## The residual contact field between deep p-type fingers

### Model and result

In a junction-barrier Schottky diode the metal touches the n-type drift layer in slots bounded by p-type fingers. Consider one slot of width $s$. The coordinate $x$ is measured from its mid-plane and the depth $y$ from the contact, so the walls lie at $x=\pm s/2$ and the contact at $y=0$. Nothing varies along the third direction. We adopt four premises.

1. The slot is fully depleted and holds a uniform density $N$ of ionised donors. Its charge density is $qN$, with $q>0$ the elementary charge.
2. The absolute permittivity $\varepsilon$ is a uniform scalar.
3. The walls and the contact are flat and grounded. This means that they share one electrostatic potential, built-in contributions included, which is taken as zero.
4. The fingers are infinitely deep, and the potential $\phi$ stays bounded as $y\to\infty$.

The potential then satisfies

$$
\nabla^2\phi=-\frac{qN}{\varepsilon},\qquad \phi(\pm s/2,y)=0,\qquad \phi(x,0)=0. \tag{1}
$$

The difference of two bounded solutions is a bounded harmonic function that vanishes on the boundary of the half-strip. By the Phragmén–Lindelöf principle it is zero, so the bounded solution is unique. We call it $\phi_\infty$.

The electric field is $-\nabla\phi$. We define the contact field as $E_c(x)=\partial\phi/\partial y$ at $y=0$, which is positive when the field points from the semiconductor into the metal. Both derivations below give, at the contact centre,

$$
E_0\equiv E_c(0)=\frac{4G}{\pi^2}\,\frac{qNs}{\varepsilon}, \tag{2}
$$

where $G$ is Catalan's constant,

$$
G=\sum_{n=0}^{\infty}\frac{(-1)^n}{(2n+1)^2}=\int_0^1\frac{\arctan t}{t}\,dt. \tag{3}
$$

The two forms agree by termwise integration of the power series of $\arctan t$. Numerically $G$ = 0.916, and the coefficient $4G/\pi^2$ is 0.371.

### First derivation: separation of variables

The depth-independent solution of Poisson's equation that vanishes on both walls is the parabola

$$
p(x)=\frac{qN}{2\varepsilon}\left(\frac{s^2}{4}-x^2\right),\qquad V_p\equiv p(0)=\frac{qNs^2}{8\varepsilon}. \tag{4}
$$

It does not vanish on the contact, so we write $\phi_\infty=p-h$. The function $h$ must be harmonic and bounded, vanish on the walls, and equal $p(x)$ at $y=0$.

The problem is even in $x$. The even separated solutions of Laplace's equation that vanish on the walls are $\cos(k_nx)\,e^{\pm k_ny}$, with

$$
k_n=\frac{(2n+1)\pi}{s},\qquad n=0,1,2,\dots
$$

Boundedness excludes the growing exponentials, leaving

$$
h(x,y)=\sum_{n=0}^\infty a_n\cos(k_nx)\,e^{-k_ny}.
$$

The cosines are orthogonal across the slot, and the square of each integrates to $s/2$. The condition at the contact therefore gives

$$
a_n=\frac{2}{s}\int_{-s/2}^{s/2}p(x)\cos(k_nx)\,dx.
$$

Integrate twice by parts. The boundary terms vanish because both $p$ and $\cos(k_nx)$ are zero on the walls. With $p''=-qN/\varepsilon$ and $\sin(k_ns/2)=(-1)^n$,

$$
a_n=\frac{2}{s}\,\frac{qN}{\varepsilon k_n^2}\int_{-s/2}^{s/2}\cos(k_nx)\,dx
=\frac{4qNs^2}{\pi^3\varepsilon}\,\frac{(-1)^n}{(2n+1)^3}. \tag{5}
$$

Since $p$ is the sum of the same cosine series at $y=0$, the potential is

$$
\phi_\infty(x,y)=\sum_{n=0}^\infty a_n\cos(k_nx)\left(1-e^{-k_ny}\right). \tag{6}
$$

After differentiation with respect to $y$, the terms are bounded by $|a_n|k_n$, which is proportional to $(2n+1)^{-2}$. The differentiated series converges uniformly for $y\ge0$ by the Weierstrass test, and it may be evaluated on the contact:

$$
E_c(x)=\frac{4qNs}{\pi^2\varepsilon}\sum_{n=0}^\infty\frac{(-1)^n\cos(k_nx)}{(2n+1)^2}. \tag{7}
$$

At $x=0$ every cosine equals one. The sum is then the series in (3), and (2) follows.

### Second derivation: conformal mapping and an image charge

This route finds the field that a single line of donors produces at the contact centre, and then adds the lines.

Put $z=x+iy$ and map the slot by

$$
w=u+iv=\sin\frac{\pi z}{s}.
$$

The interior goes one-to-one onto the upper half-plane $v>0$. The contact becomes the segment $-1\le u\le1$ of the real axis, the walls become the rest of that axis, and the contact centre goes to $w=0$.

A conformal map preserves harmonic functions and the strength of a logarithmic singularity. A line charge $\lambda$ per unit length at $z'$ thus becomes an equal line charge at $w'=u'+iv'$ above a grounded plane. Its image is $-\lambda$ at $u'-iv'$, and the potential of the pair is $\lambda g/\varepsilon$, with

$$
g=\frac{1}{4\pi}\ln\frac{(u-u')^2+(v+v')^2}{(u-u')^2+(v-v')^2}. \tag{8}
$$

On the mid-plane $u=0$ and $v=\sinh(\pi y/s)$, so $dv/dy=\pi/s$ at the contact. The line charge contributes $\lambda K/\varepsilon$ to the field at the contact centre, where

$$
K=\left.\frac{\partial g}{\partial y}\right|_{z=0}
=\frac{\pi}{s}\cdot\frac{1}{4\pi}\cdot\frac{4v'}{u'^2+v'^2}
=\frac{1}{s}\,\frac{v'}{u'^2+v'^2}.
$$

Introduce $\xi=\pi x'/s$ and $\eta=\pi y'/s$. Then $u'=\sin\xi\cosh\eta$ and $v'=\cos\xi\sinh\eta$, which gives

$$
K(x',y')=\frac{1}{s}\,\frac{\cos\xi\,\sinh\eta}{\sin^2\xi+\sinh^2\eta}. \tag{9}
$$

The donors in an area element form a line charge $\lambda=qN\,dx'\,dy'$. The function $g$ has an integrable singularity and decays exponentially with $|y-y'|$, so the superposed potential is bounded and is the solution $\phi_\infty$ of (1). The kernel $K$ grows no faster than the inverse distance from the contact centre, which is integrable in two dimensions. Hence

$$
E_0=\frac{qN}{\varepsilon}\int_0^\infty W(y')\,dy',\qquad W(y')=\int_{-s/2}^{s/2}K\,dx'. \tag{10}
$$

Because $K$ is positive, Tonelli's theorem permits this order of integration. The substitution $\sigma=\sin\xi$ performs the integral across the slot:

$$
W=\frac1\pi\int_{-1}^{1}\frac{\sinh\eta\,d\sigma}{\sigma^2+\sinh^2\eta}
=\frac2\pi\arctan\frac{1}{\sinh\eta}
=\frac4\pi\arctan e^{-\eta}. \tag{11}
$$

The last step is the double-angle formula for the tangent, applied to $1/\sinh\eta=2e^{-\eta}/(1-e^{-2\eta})$. For the integral over depth, use $dy'=(s/\pi)\,d\eta$ and $t=e^{-\eta}$:

$$
E_0=\frac{4qNs}{\pi^2\varepsilon}\int_0^\infty\arctan\left(e^{-\eta}\right)d\eta
=\frac{4qNs}{\pi^2\varepsilon}\int_0^1\frac{\arctan t}{t}\,dt.
$$

The integral form in (3) now gives (2).

The weight $W$ falls from one at the contact to zero at great depth. Its integral, $4Gs/\pi^2$, is the thickness of a planar depletion layer with the same doping and the same contact field. The donors lying within a depth $s$ of the contact supply the fraction

$$
1-\frac1G\int_0^{e^{-\pi}}\frac{\arctan t}{t}\,dt
$$

of $E_0$, which is 95.3 percent.

### The sense in which the field is a floor

Replace premise 4 by fingers of finite depth $d$. The rest of the diode acts on the slot through the potential $V_m(x)$ across its mouth at $y=d$. Take $V_m$ to be continuous, even and zero at the walls.

Write $\phi=\phi_\infty+\psi$. The function $\psi$ is harmonic, vanishes on the walls and the contact, and equals $V_m(x)-\phi_\infty(x,d)$ at the mouth. If $b_n$ are the cosine coefficients of this difference, then

$$
\psi=\sum_{n=0}^\infty b_n\cos(k_nx)\frac{\sinh k_ny}{\sinh k_nd},\qquad
E_c(0)=E_0+\sum_{n=0}^\infty\frac{b_nk_n}{\sinh k_nd}. \tag{12}
$$

If $V_m$ stays bounded as $d$ grows, so do the $b_n$, and the last sum vanishes at least as fast as $e^{-\pi d/s}$. The term $E_0$ does not contain $d$.

The sign of the sum follows from the maximum principle. Suppose that

$$
V_m(x)\ge\phi_\infty(x,d) \tag{13}
$$

across the mouth. Then $\psi\ge0$ throughout the slot. Since $\psi$ is zero on the contact, its derivative into the slot is non-negative there, and $E_c(0)\ge E_0$. With the inequality (13) reversed, the same argument gives $E_c(0)\le E_0$. The maximum principle also gives $h\ge0$, or $\phi_\infty\le p$, so $V_m\ge p$ is sufficient for (13).

Thus, whenever the reverse bias holds the mouth at or above the parabola (4), no finger depth brings the field at the contact centre below $E_0$. At fixed permittivity the floor is lowered by reducing the product $Ns$.

### A numerical example

Take a model of a 4H-SiC drift layer with $N$ = 1.0 × 10¹⁶ cm$^{-3}$, $s$ = 2 µm and an assumed isotropic relative permittivity of 10. The following values belong to this model. Equations (2) and (4) give $E_0$ = 134 kV/cm and $V_p$ = 9.05 V. To bring the floor down to 100 kV/cm at the same doping, the slot must be narrowed to 1.49 µm.

For finite fingers, assume a parabolic mouth potential $V_m=r\,p(x)$ with an assumed peak of 50 V at every depth, so that $r$ = 5.53. Since $r>1$, condition (13) holds. Equation (6) gives $b_n=a_n(r-1+e^{-k_nd})$, and (12) becomes

$$
\frac{E_c(0)}{E_0}=1+\frac1G\sum_{n=0}^\infty\frac{(-1)^n}{(2n+1)^2}\,\frac{r-1+e^{-k_nd}}{\sinh k_nd}. \tag{14}
$$

| $d/s$ | $E_c(0)/E_0$ | $E_c(0)$ in kV/cm |
|---|---|---|
| 1/2 | 3.236 | 434.8 |
| 1 | 1.432 | 192.4 |
| 2 | 1.018 | 136.8 |
| 3 | 1.001 | 134.5 |
| $\infty$ | 1 | 134.3 |

The tabulated field falls with depth and approaches the floor from above.

The curves for different mouth potentials all close in on $E_0$ = 134 kV/cm, and little changes once the fingers are about two slot widths deep. They show $E_c(0)$ from (14) against $d/s$ for four values of $r$, with $N$, $s$ and $\varepsilon$ held at the values above. The three with $r\ge1$ stay above the floor, while a grounded mouth, $r=0$, reverses the inequality (13) and approaches $E_0$ from below.

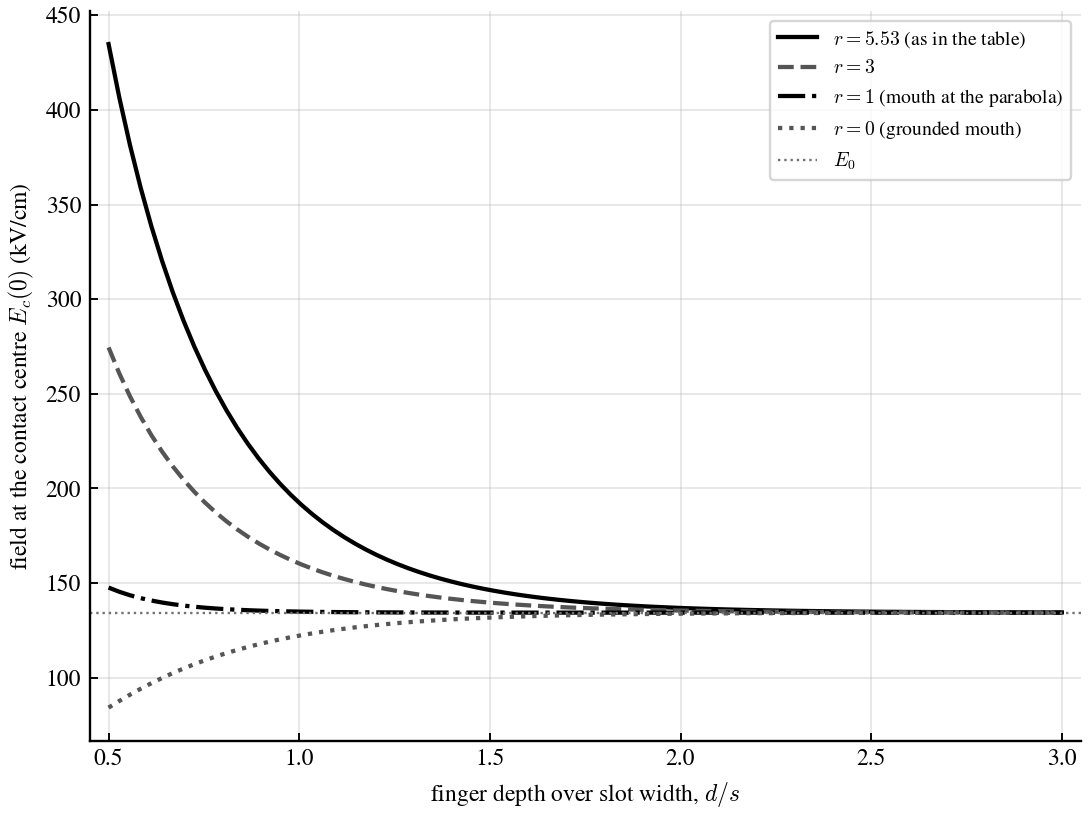

### What each route assumes

**Separation of variables** needs straight parallel walls that meet the contact at right angles, so that each boundary is a coordinate line. It uses the depth-independence of $N$ at its first step, in the particular solution $p(x)$. It relies on the completeness of the cosines for even functions across the slot, and it uses boundedness to discard the growing modes. It yields the field along the whole contact, equation (7).

**The conformal route** needs a two-dimensional problem with uniform scalar permittivity and a known map of the slot onto a half-plane. The single image charge requires the whole boundary to be one equipotential. Boundedness enters through the choice of a Green function that decays along the slot. Uniform doping is not used until $N$ is taken outside the integral in (10). For a bounded profile $N(y)$ the same route therefore gives

$$
E_c(0)=\frac q\varepsilon\int_0^\infty N(y)\,W(y)\,dy.
$$

**Both routes** rest on full depletion, which makes the charge independent of the potential and the problem linear, and on the common potential of walls and contact. If the contact instead lies at a potential $\Delta$ relative to the walls, the solution acquires the harmonic term

$$
\frac{2\Delta}{\pi}\arctan\frac{\cos(\pi x/s)}{\sinh(\pi y/s)},
$$

which equals $\Delta$ on the contact and zero on the walls. Its $y$-derivative at the contact centre is $-2\Delta/s$. The field there for infinitely deep fingers is then $E_0-2\Delta/s$, in which the donors' share is still given by (2).